# Conserved nonlinearity from the adatom density on terraces: solution key

## Problem and data

A model vicinal surface of the Si(001) kind grows from a beam of number flux $F$ (atoms per area and time). Its steps are straight, identical and monatomic, and they descend towards $+x$. The step height $a$ = 0.14 nm and the atomic volume $\Omega$ = 0.02 nm³ are assumed parameters of the model. Adatoms diffuse with a coefficient $D_s$ and do not evaporate. Each step is a perfect sink from both sides.

Regular step trains with terrace widths $L$ from 20 to 100 nm are grown at $F$ = 10¹³ cm⁻² s⁻¹, and the mean adatom density $\bar n$ is counted. The values were made for this exercise and are rounded as the counts of a growth simulation would be.

| $i$ | $L_i$ (nm) | $\bar n_i$ (cm⁻²) |
|---|---|---|
| 1 | 20 | 2.60 × 10⁸ |
| 2 | 30 | 5.20 × 10⁸ |
| 3 | 45 | 1.01 × 10⁹ |
| 4 | 65 | 1.55 × 10⁹ |
| 5 | 100 | 2.31 × 10⁹ |

Each density has an independent relative standard error $r$ = 2 %. The flux has an independent relative standard error $r_F$ = 3 %. The values of $L_i$, $a$ and $\Omega$ are taken as free of error.

**Find** the diffusion coefficient $D_s$, the nucleation length $l_D$, and the coefficient $\lambda$ of the conserved nonlinearity in

$$h_t=\Omega F-\lambda\,(h_x^2)_{xx},$$

each with its standard error. Subscripts $x$ and $t$ denote derivatives, $h$ is the smoothed height and $m=h_x$ its slope.

## Part 1. Density on one terrace (3 points)

The steps are treated as at rest while the density settles. On a terrace $0<x<l$ the steady density $n$ obeys

$$D_s n''+F=0,\qquad n(0)=n(l)=0,$$

where density is counted from the value at the steps. Two integrations give

$$n(x)=\frac{F}{2D_s}\,x(l-x),\qquad \bar n=\frac1l\int_0^l n\,dx=\frac{F l^2}{12D_s}.$$

Each edge receives the diffusion flux $D_s|n'|=Fl/2$, half of what lands on the terrace.

## Part 2. Current on the smoothed surface (5 points)

The closure of the continuum model is that the smoothed current follows the gradient of the mean density:

$$J=-D_s\,\partial_x\bar n=-\frac{F}{12}\,\partial_x(l^2).$$

The diffusion coefficient cancels. With $l=a/|m|$ this becomes

$$J=-\frac{Fa^2}{12}\,\partial_x\!\left(m^{-2}\right).$$

Conservation of atoms, with the storage in the adatom density left out, gives $h_t=\Omega(F-J_x)$, hence

$$h_t=\Omega F\left[1+\tfrac1{12}(l^2)_{xx}\right].$$

**Proof of the coefficient from the step motion.** Let step $j$ stand at $x_j$. It collects half the atoms from each neighbouring terrace, so

$$a\,\dot x_j=\Omega F\,\frac{x_{j+1}-x_{j-1}}2 .$$

For a slowly varying train, $x_j$ is a smooth function $x(j,t)$. Primes here denote derivatives with respect to $j$. Up to the third derivative,

$$a\,\dot x=\Omega F\left(x'+\tfrac16x'''\right).$$

The smoothed height passes through $h(x_j)=-aj$, apart from a constant. At fixed $x$ this gives $h_t=a\dot x/x'$, so

$$h_t=\Omega F\left(1+\frac{x'''}{6x'}\right).$$

The local terrace width is $l=x'$, and a derivative with respect to $j$ equals $l\,\partial_x$. Therefore

$$x'''=l\,\partial_x(l\,l_x)=\tfrac12\,l\,(l^2)_{xx},\qquad \frac{x'''}{6x'}=\tfrac1{12}(l^2)_{xx}.$$

This is the continuum result, with the same factor and sign. The closure thus holds for slowly varying trains of perfect-sink steps to this order.

## Part 3. Cutoff by nucleation (4 points)

As $m\to0$ the length $a/|m|$ diverges. The model limits the distance between sinks by a nucleation length $l_D$ through the premise

$$\frac1{l^2}=\frac{m^2}{a^2}+\frac1{l_D^2},\qquad l^2=\frac{l_D^2}{1+s^2},\qquad s=\frac{|m|\,l_D}{a}=\frac{l_D}{L}.$$

Here $L=a/|m|$ is the width set by the slope. The convention for $l_D$ is that a surface of zero slope has the mean density $Fl_D^2/(12D_s)$. The closure of Part 2 is kept as a premise for this $l$. Differentiation yields the current at any slope,

$$J=\frac{F l_D^4}{12a^2}\,\frac{(m^2)_x}{(1+s^2)^2}.$$

For $s\gg1$ it returns to the current of Part 2. For $s\ll1$ the denominator tends to 1, and $h_t=\Omega(F-J_x)$ becomes

$$h_t=\Omega F-\lambda\,(h_x^2)_{xx},\qquad \lambda=\frac{\Omega F\,l_D^4}{12a^2}.$$

The sign has a direct meaning. Adatoms drift from flat regions, where their density is high, to steep regions. At an extremum with $h_{xx}=\kappa$ one has $(h_x^2)_{xx}=2\kappa^2$. Maxima and minima therefore both grow more slowly than $\Omega F$, by $2\lambda\kappa^2$. The term is the derivative of a current, so on a periodic surface it leaves the mean growth rate unchanged.

## Part 4. Inversion of the data (4 points)

Parts 1 and 3 together give a straight line in $1/L^2$:

$$\frac1{\bar n}=\frac{12D_s}{F}\left(\frac1{L^2}+\frac1{l_D^2}\right).$$

With the reference values $L_0$ = 100 nm and $n_0$ = 10⁸ cm⁻², define

$$\nu_i=\frac{\bar n_i}{n_0},\qquad u_i=\frac{L_0^2}{L_i^2},\qquad \frac1{\nu}=A+Bu .$$

Comparison of the coefficients gives

$$D_s=\frac{F L_0^2B}{12\,n_0},\qquad l_D=L_0\sqrt{\frac BA}.$$

A relative error $r$ in $\nu_i$ is, to first order, an error $r/\nu_i$ in $1/\nu_i$. The weighted sum of squares is thus

$$\chi^2=\frac1{r^2}\sum_i e_i^2,\qquad e_i=1-\nu_i(A+Bu_i).$$

Define $S_k=\sum\nu_i^2u_i^k$, $T_k=\sum\nu_iu_i^k$ and $\Delta=S_0S_2-S_1^2$. Setting the derivatives with respect to $A$ and $B$ to zero gives

$$S_0A+S_1B=T_0,\qquad S_1A+S_2B=T_1,$$

$$A=\frac{S_2T_0-S_1T_1}{\Delta},\qquad B=\frac{S_0T_1-S_1T_0}{\Delta}.$$

The data yield $A$ = 0.02928 and $B$ = 0.01439. From these,

- $D_s$ = 1.20 × 10⁻⁸ cm² s⁻¹,
- $l_D$ = 70.1 nm.

**Check of the fit.** The minimum is $\chi^2$ = 2.47. Five readings less two parameters leave three degrees of freedom, and $\chi^2$ lies below that number. The scatter is consistent with the stated error.

**Check of the cutoff.** Without nucleation $A=0$, and the best slope is $B=T_1/S_2$. Then $\chi^2$ = 1180, more than a hundred times the minimum above. The data reject the pure law $\bar n\propto L^2$. Forcing it on them would also shift the diffusion coefficient to 1.62 × 10⁻⁸ cm² s⁻¹.

The fit with the nucleation cutoff and the best pure law $\bar n\propto L^2$ are compared with the five readings, as mean density against terrace width at $F$ = 10¹³ cm⁻² s⁻¹. The fit with cutoff follows the readings. The pure law runs below them on the two narrowest terraces and above them on the other three, and at $L$ = 100 nm it gives 2.2 times the density counted.

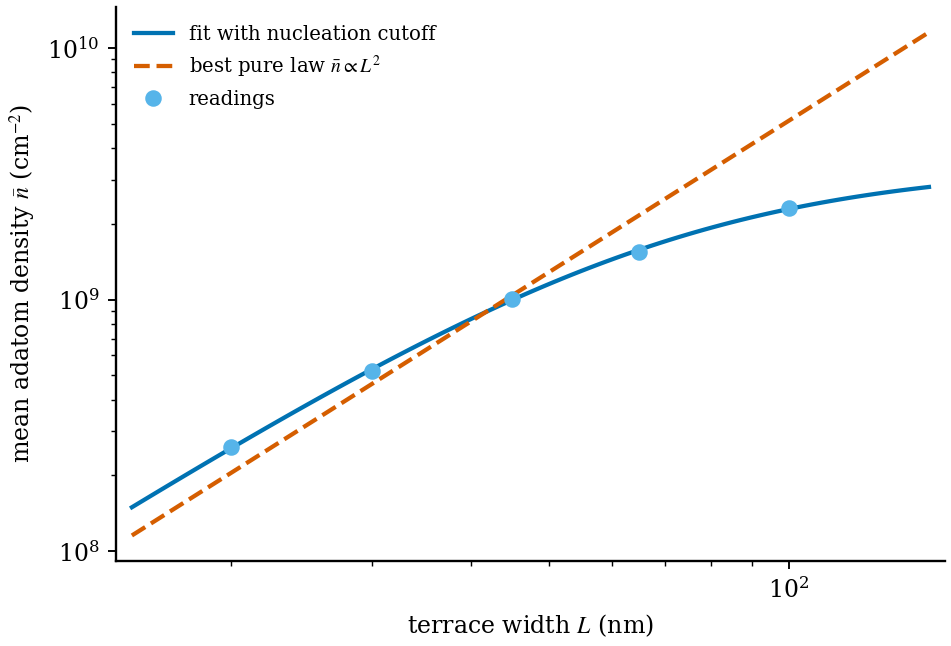

## Part 5. How the errors carry through (5 points)

Let $\nu_i$ change by the factor $1+\varepsilon_i$ from values that satisfy the model. There $e_i=0$, so to first order

$$\delta e_i=-\varepsilon_i-\nu_i(\delta A+u_i\,\delta B).$$

The changes of the weights multiply $e_i=0$ and drop out. The conditions $\sum e_i\nu_i=0$ and $\sum e_i\nu_iu_i=0$ then require

$$S_0\,\delta A+S_1\,\delta B=-\sum\nu_i\varepsilon_i,\qquad S_1\,\delta A+S_2\,\delta B=-\sum\nu_iu_i\varepsilon_i .$$

Their solution is

$$\delta A=-\sum_i\frac{\nu_i(S_2-S_1u_i)}{\Delta}\,\varepsilon_i,\qquad
\delta B=-\sum_i\frac{\nu_i(S_0u_i-S_1)}{\Delta}\,\varepsilon_i .$$

For independent $\varepsilon_i$ of variance $r^2$, squaring and summing gives

$$\sigma_A^2=\frac{r^2S_2}{\Delta},\qquad \sigma_B^2=\frac{r^2S_0}{\Delta},\qquad \operatorname{cov}(A,B)=-\frac{r^2S_1}{\Delta}.$$

In the numbers below the readings stand in for the model values in the sums.

**Nucleation length.** From $\ln l_D=\tfrac12(\ln B-\ln A)+\text{const}$,

$$\left(\frac{\sigma_{l_D}}{l_D}\right)^2=\frac14\left[\frac{\sigma_A^2}{A^2}+\frac{\sigma_B^2}{B^2}-\frac{2\operatorname{cov}(A,B)}{AB}\right].$$

The covariance is negative, so it raises the error. Leaving it out would understate $\sigma_{l_D}$.

The influence of each reading follows from $\delta\ln l_D=\sum g_i\varepsilon_i$ with

$$g_i=\frac{\nu_i}{2\Delta}\left[\frac{S_2-S_1u_i}{A}-\frac{S_0u_i-S_1}{B}\right].$$

| $L_i$ (nm) | $g_i$ |
|---|---|
| 20 | -0.56 |
| 30 | -0.37 |
| 45 | -0.09 |
| 65 | 0.28 |
| 100 | 0.74 |

The widest terrace has the largest influence. The formulas for $A$ and $B$ give $\sum g_i=0$. A common calibration factor in all densities therefore cancels from $l_D$, whereas it changes $D_s$ in inverse proportion.

**Diffusion coefficient.** Since $D_s\propto FB$,

$$\left(\frac{\sigma_{D_s}}{D_s}\right)^2=\frac{\sigma_B^2}{B^2}+r_F^2 .$$

**Coefficient of the nonlinearity.** The length $l_D$ is read from densities and terrace widths, and $F$ does not enter its estimate. Since $\lambda\propto Fl_D^4$,

$$\left(\frac{\sigma_\lambda}{\lambda}\right)^2=16\left(\frac{\sigma_{l_D}}{l_D}\right)^2+r_F^2 .$$

The fourth power makes the error of $l_D$ the larger contribution here: it supplies 8.3 %, against 3 % from the flux.

## Part 6. Results and their range (3 points)

| Quantity | Estimate | Standard error | Relative error (%) |
|---|---|---|---|
| $D_s$ (cm² s⁻¹) | 1.20 × 10⁻⁸ | 4.1 × 10⁻¹⁰ | 3.4 |
| $l_D$ (nm) | 70.1 | 1.5 | 2.1 |
| $\lambda$ (nm³ s⁻¹) | 2.05 × 10⁵ | 1.8 × 10⁴ | 8.8 |

These are parameters of the model surface. The value of $\lambda$ also rests on the assumed $a$ and $\Omega$, while $D_s$ and $l_D$ do not.

By Part 3, the small-slope current exceeds the full current of the model by the factor

$$\frac{J_{\text{small slope}}}{J}=(1+s^2)^2=\left(1+\frac{l_D^2}{L^2}\right)^2 .$$

This factor is 177 at $L$ = 20 nm and still 2.22 at $L$ = 100 nm. On the four narrower terraces $s>1$, where the expansion of $1/(1+s^2)$ in powers of $s^2$ diverges. Slow modulations of these trains require the full current.

For an excess of at most a fraction $\eta$, the condition is

$$L\ge\frac{l_D}{\sqrt{\sqrt{1+\eta}-1}} .$$

With $\eta$ = 10 % this means $L\ge$ 317 nm, or a slope $|m|=a/L$ of at most 4.4 × 10⁻⁴. Within this range the small-slope current $(\lambda/\Omega)(h_x^2)_x$ represents the model current to the chosen accuracy.